# How the aluminium uptake per cycle responds to a change

**Question.** Trimethylaluminium, $\mathrm{Al(CH_3)_3}$, and water are pulsed in turn over a flat, hydroxylated alumina surface, with a purge after each pulse. Growth is steady: the surface has the same composition after every complete cycle. Find the sign and size of the change in aluminium uptake per cycle when (a) less surface hydrogen reacts, (b) the ligand is made larger, (c) the metal carries four ligands instead of three, (d) the precursor dose is doubled, (e) the water pulse leaves some methyl groups behind.

## The balance and its ceiling

**Lecturer:** Write the precursor as $\mathrm{ML}_n$, here with $\mathrm{M=Al}$, $\mathrm{L=CH_3}$ and $n=3$. Every $c$ will be a number per area. We start from three premises. First, the surface carries no ligands before the metal pulse. Second, ligands stay intact. Third, two species can leave during that pulse: HL, here methane, formed from a ligand and a surface hydrogen atom, and whole $\mathrm{ML}_n$ molecules, which we do not count as taken up.

Let $c_M$ be the metal gained, $c_L$ the ligands on the surface at saturation, and $c_H$ the ligands that have left as HL, equal to the hydrogen atoms consumed. The metal brought $nc_M$ ligands, and each has either stayed or left. Hence

$$c_M=\frac{c_L+c_H}{n}. \tag{1}$$

**Student:** You have not said which reaction occurs. A molecule might lose one methyl, or two, or bind without losing any. Surely the mixture matters.

**Lecturer:** Let $N_j$ molecules per area end up having lost $j$ ligands as HL, with $j$ from $0$ to $n$. Then

$$c_M=\sum_j N_j,\qquad c_H=\sum_j jN_j,\qquad c_L=\sum_j (n-j)N_j .$$

In $c_L+c_H$ the terms in $j$ cancel, leaving $nc_M$ for any mixture. A methyl that moves to a neighbouring surface atom still counts in $c_L$. The mechanism acts on the uptake through the two totals.

Now model the ligands as non-overlapping discs of radius $r$ in one plane. By Thue's theorem their densest packing is hexagonal, with one disc per rhombus of side $2r$ and area $2\sqrt3\,r^2$. So $c_L$ cannot exceed $c_{L,\max}$, and

$$c_M\le\frac{c_{L,\max}+c_H}{n},\qquad c_{L,\max}=\frac{1}{2\sqrt3\,r^2}. \tag{2}$$

**Student:** An inequality cannot give me the sign of a change.

**Lecturer:** For that we need a fourth premise: the uptake stops when the ligand layer is full, so that $c_L=c_{L,\max}$ and (2) is an equality. We also treat $c_H$ as a prescribed parameter until we reach the feedback from the water pulse.

## The reference state

**Lecturer:** Take a model surface with the assumed values $r=$ 0.20 nm and $c_H=$ 6.0 nm$^{-2}$. All numbers that follow belong to this model. The packing limit is 7.22 nm$^{-2}$, and the uptake is $c_M=$ 4.41 nm$^{-2}$. The share of the incoming ligands that leaves during the metal pulse is

$$\varphi=\frac{c_H}{c_{L,\max}+c_H},$$

which is 0.454, a little under one half.

**Student:** That counts aluminium atoms. A thickness needs the oxygen too.

**Lecturer:** Steady growth fixes the oxygen. Assume that the water pulse removes ligands as HL, removes no metal, and that no hydrogen is buried in the film. Water must then supply $c_L$ hydrogen atoms to remove the ligands and $c_H$ more to restore the surface. At two atoms per molecule, the net water uptake is

$$c_W=\frac{c_L+c_H}{2}=\frac n2\,c_M. \tag{3}$$

Each of these molecules leaves one oxygen atom, so for $n=3$ the cycle adds $\mathrm{AlO_{3/2}}$. The growth per cycle of a film of mass density $\rho$ is

$$g=\frac{c_M\left(m_{\mathrm{Al}}+\tfrac32 m_{\mathrm O}\right)}{\rho}.$$

With atomic masses of 26.982 and 15.999 amu and an assumed density of 3.0 g/cm$^3$, this is 0.124 nm. At fixed density and composition, $g$ and $c_M$ change by the same percentage.

## (a) Less surface hydrogen

**Student:** Cut $c_H$ by 25%. Hydroxyl groups anchor the aluminium, so I expect the uptake to fall by the same percentage.

**Lecturer:** The sign is right, but count what one hydrogen atom does. It removes one methyl and frees one place in the layer. A new aluminium atom brings three methyls, so a hydrogen atom is worth one third of an aluminium atom. The methyls that stay in the full layer account for the rest of the uptake, and their number has not changed. Expect a little under half of your percentage.

For the calculation, take the difference of (2) at fixed $r$:

$$\Delta c_M=\frac{\Delta c_H}{n},\qquad \frac{\Delta c_M}{c_M}=\varphi\,\frac{\Delta c_H}{c_H}. \tag{4}$$

With $c_H$ lowered to 4.50 nm$^{-2}$, the uptake becomes 3.91 nm$^{-2}$, a loss of 11.3%. The growth per cycle becomes 0.110 nm.

**Student:** Your straight line gives 2.41 nm$^{-2}$ with no hydrogen at all. What if a molecule cannot bind without losing a methyl?

**Lecturer:** Then $N_0=0$, and the sums give $c_H\ge c_M$, which is a second ceiling. The packing ceiling is the lower of the two when $(c_{L,\max}+c_H)/n\le c_H$, that is, when

$$c_H\ge\frac{c_{L,\max}}{n-1}.$$

The threshold is 3.61 nm$^{-2}$. Both of our hydrogen densities lie above it, so a full layer is compatible with your rule. Below the threshold your rule prevents the layer from filling, and the fourth premise has to be dropped. The intercept you quoted belongs to a surface that can bind the molecule without hydrogen.

The two ceilings cross at the threshold: to its left your rule sets the lower limit, $c_M=c_H$, and to its right the packing does. Both are drawn against $c_H$ for $n=3$ and $r=$ 0.20 nm. Your proportional estimate meets the packing line at the reference state, $c_H=$ 6.0 nm$^{-2}$, but it is steeper and so overstates the loss when less hydrogen reacts.

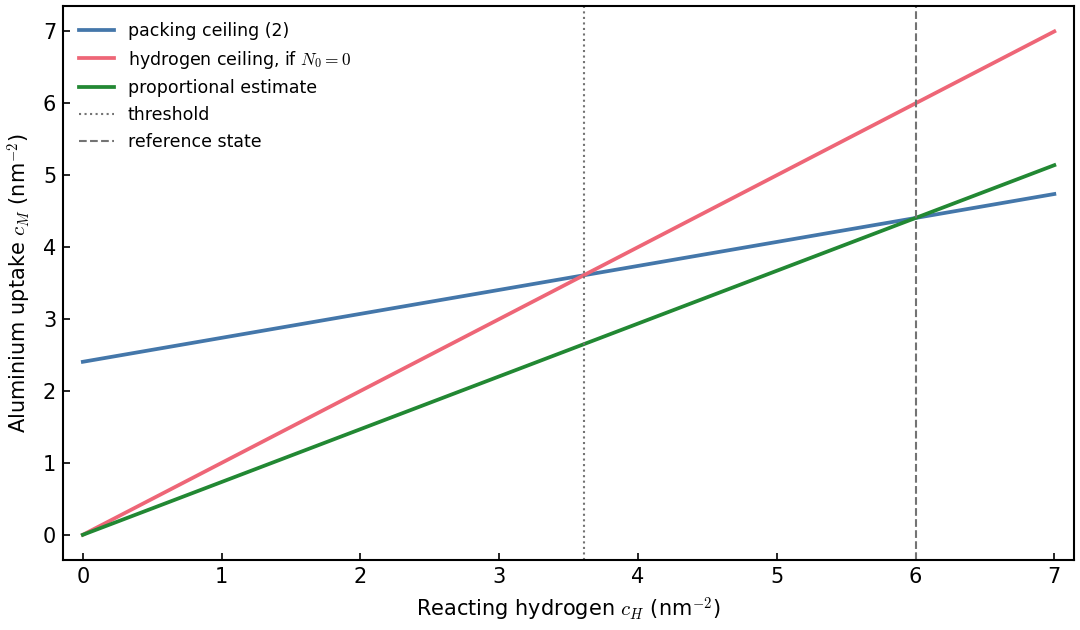

## (b) A larger ligand

**Student:** Increase $r$ by 10% at fixed $c_H$. Each disc covers more area, so the packing limit falls by 17.4%. This time the uptake should follow in proportion.

**Lecturer:** The ligands that leave as HL need no room in the final layer. Size acts on the share $1-\varphi$ that stays, so expect a loss of a little over half your figure. If the radius is multiplied by $s$, the packing limit is multiplied by $s^{-2}$, and

$$\frac{\Delta c_M}{c_M}=(1-\varphi)\left(\frac{1}{s^2}-1\right). \tag{5}$$

The uptake falls to 3.99 nm$^{-2}$, by 9.48%. For small changes, $\partial\ln c_M/\partial\ln r=-2(1-\varphi)$, which is −1.09. Since (1) contains the sum of the two densities, one extra reacting hydrogen atom makes up for each lost place: raising $c_H$ by 1.25 nm$^{-2}$ would restore the reference uptake.

**Student:** Can I at least be sure of the sign without your fourth premise? The ceiling has come down.

**Lecturer:** No. Assume that the small ligand stops at 70% of its packing limit, while the large one fills its layer. With the same $c_H$, equation (1) gives 3.68 nm$^{-2}$ for the small ligand and 3.99 nm$^{-2}$ for the large one. The uptake rises although the ceiling falls. The prediction (5) needs both layers to be full.

## (c) Four ligands per metal atom

**Lecturer:** Replace the precursor by a model $\mathrm{ML_4}$ with the same ligand radius and the same $c_H$. The surface can dispose of the same number of ligands as before, and each metal atom now uses four of that number instead of three. The uptake must fall to $3/4$ of its value. Equation (2) gives 3.30 nm$^{-2}$. By (3) the oxygen uptake stays at 6.61 nm$^{-2}$, so the film becomes $\mathrm{MO_2}$, and its thickness requires its own mass and density.

**Student:** Then suppose the trimethylaluminium arrives in pairs, as $\mathrm{Al_2(CH_3)_6}$. Six ligands should halve the uptake.

**Lecturer:** The number of molecules taken up is then $(c_L+c_H)/6$, but each brings two aluminium atoms. The product is again $(c_L+c_H)/3$. The $n$ in (1) counts ligands per metal atom, and pairing has no effect at fixed $c_L$ and $c_H$.

## (d) Twice the dose

**Student:** Twice as many molecules strike the surface. Something must increase.

**Lecturer:** The dose does not appear in (2). If the layer is already full and the available hydrogen has reacted, another molecule has nowhere to put its methyls, and the change is zero. A larger dose can recover whatever the first dose left short of saturation.

To put a size on that, assume a first-order approach from the same starting surface. Let $D$ be a dimensionless dose proportional to partial pressure times pulse length, and let $c_M^{\mathrm{sat}}$ be the ceiling in (2). Then

$$\frac{dc_M}{dD}=c_M^{\mathrm{sat}}-c_M,\qquad c_M(D)=c_M^{\mathrm{sat}}\left(1-e^{-D}\right),$$

and doubling the dose multiplies the uptake by

$$\frac{1-e^{-2D}}{1-e^{-D}}=1+e^{-D}.$$

For an assumed $D=$ 5 the gain is 0.674%. For an assumed starved pulse with $D=$ 0.5 it is 60.7%. The factor tends to 2 as $D\to0$ and to 1 at saturation.

## (e) An incomplete water pulse

**Student:** Return to a saturating metal pulse, and let the water leave 20% of the methyls in place. Equation (1) has $c_L$ with a plus sign, and the layer still ends up full. I predict no change at fixed $c_H$.

**Lecturer:** You have used (1) after removing its first premise. The leftover methyls take up places, but they came with the aluminium of an earlier cycle. Fewer places are open to new methyls, so the uptake falls.

Let $c_0=\varepsilon c_{L,\max}$ be the density present before the pulse, and assume that these ligands stay in the surface layer. The ligand count becomes $c_0+nc_M=c_L+c_H$. With a full layer at the end,

$$c_M=\frac{c_{L,\max}-c_0+c_H}{n},\qquad \frac{\Delta c_M}{c_M}=-(1-\varphi)\,\varepsilon. \tag{6}$$

The uptake is 3.92 nm$^{-2}$, a loss of 10.9%. The water now removes $c_{L,\max}-c_0$ ligands per cycle and restores $c_H$ hydrogen atoms, so $c_W=nc_M/2$ still holds and the film composition is unchanged.

## Feedback from the water pulse

**Student:** I object to holding $c_H$ fixed in (b) and (e). In steady growth the hydroxyl groups are made when water removes methyls. If fewer methyls are removed, there should be less hydrogen for the next pulse.

**Lecturer:** The balances leave that open: (3) is satisfied by any ratio of $c_H$ to $c_L$. Your objection is an additional premise, and we can state it as a model. Each methyl removed by water is replaced by one hydroxyl group. A fixed fraction $b$ of these groups survives the purge, while the others condense in pairs, releasing water. The next metal pulse consumes the hydrogen of all the survivors. Then $c_H=b\,(c_{L,\max}-c_0)$, and (6) becomes

$$c_M=\frac{(1+b)(1-\varepsilon)\,c_{L,\max}}{n}. \tag{7}$$

The choice $b=$ 0.831 reproduces the reference state at $\varepsilon=0$.

A lost place now costs twice: it holds no new methyl in this pulse, and it yields no hydroxyl group for the next. The signs in (b) and (e) stay negative, and the losses grow because the factor $1-\varphi$ disappears from (5) and (6). Your proportional estimate in (b) is correct under this premise. Case (a) amounts to lowering $b$ and gives the same loss as before. Case (c) is also unchanged, since $c_H$ does not depend on $n$.

| Change | Change of $c_M$, $c_H$ prescribed | Change of $c_M$, with feedback |
|---|---|---|
| (a) $c_H$ lower by 25% | −11.3% | −11.3% |
| (b) $r$ larger by 10% | −9.48% | −17.4% |
| (c) $n$ from 3 to 4 | −25% | −25% |
| (e) 20% of the methyls left | −10.9% | −20% |

**Student:** Both versions give the same signs. What would distinguish them, apart from the size of the loss?

**Lecturer:** The way the methane divides between the pulses. The metal pulse releases $c_H$ molecules per area, and the water pulse releases $c_{L,\max}-c_0$. With feedback their ratio remains $b$. With $c_H$ fixed, it rises from 0.831 to 1.01 in case (b) and to 1.04 in case (e). In both versions the two amounts add up to $3c_M$, so the methane released in a whole cycle, divided by three, is the aluminium uptake.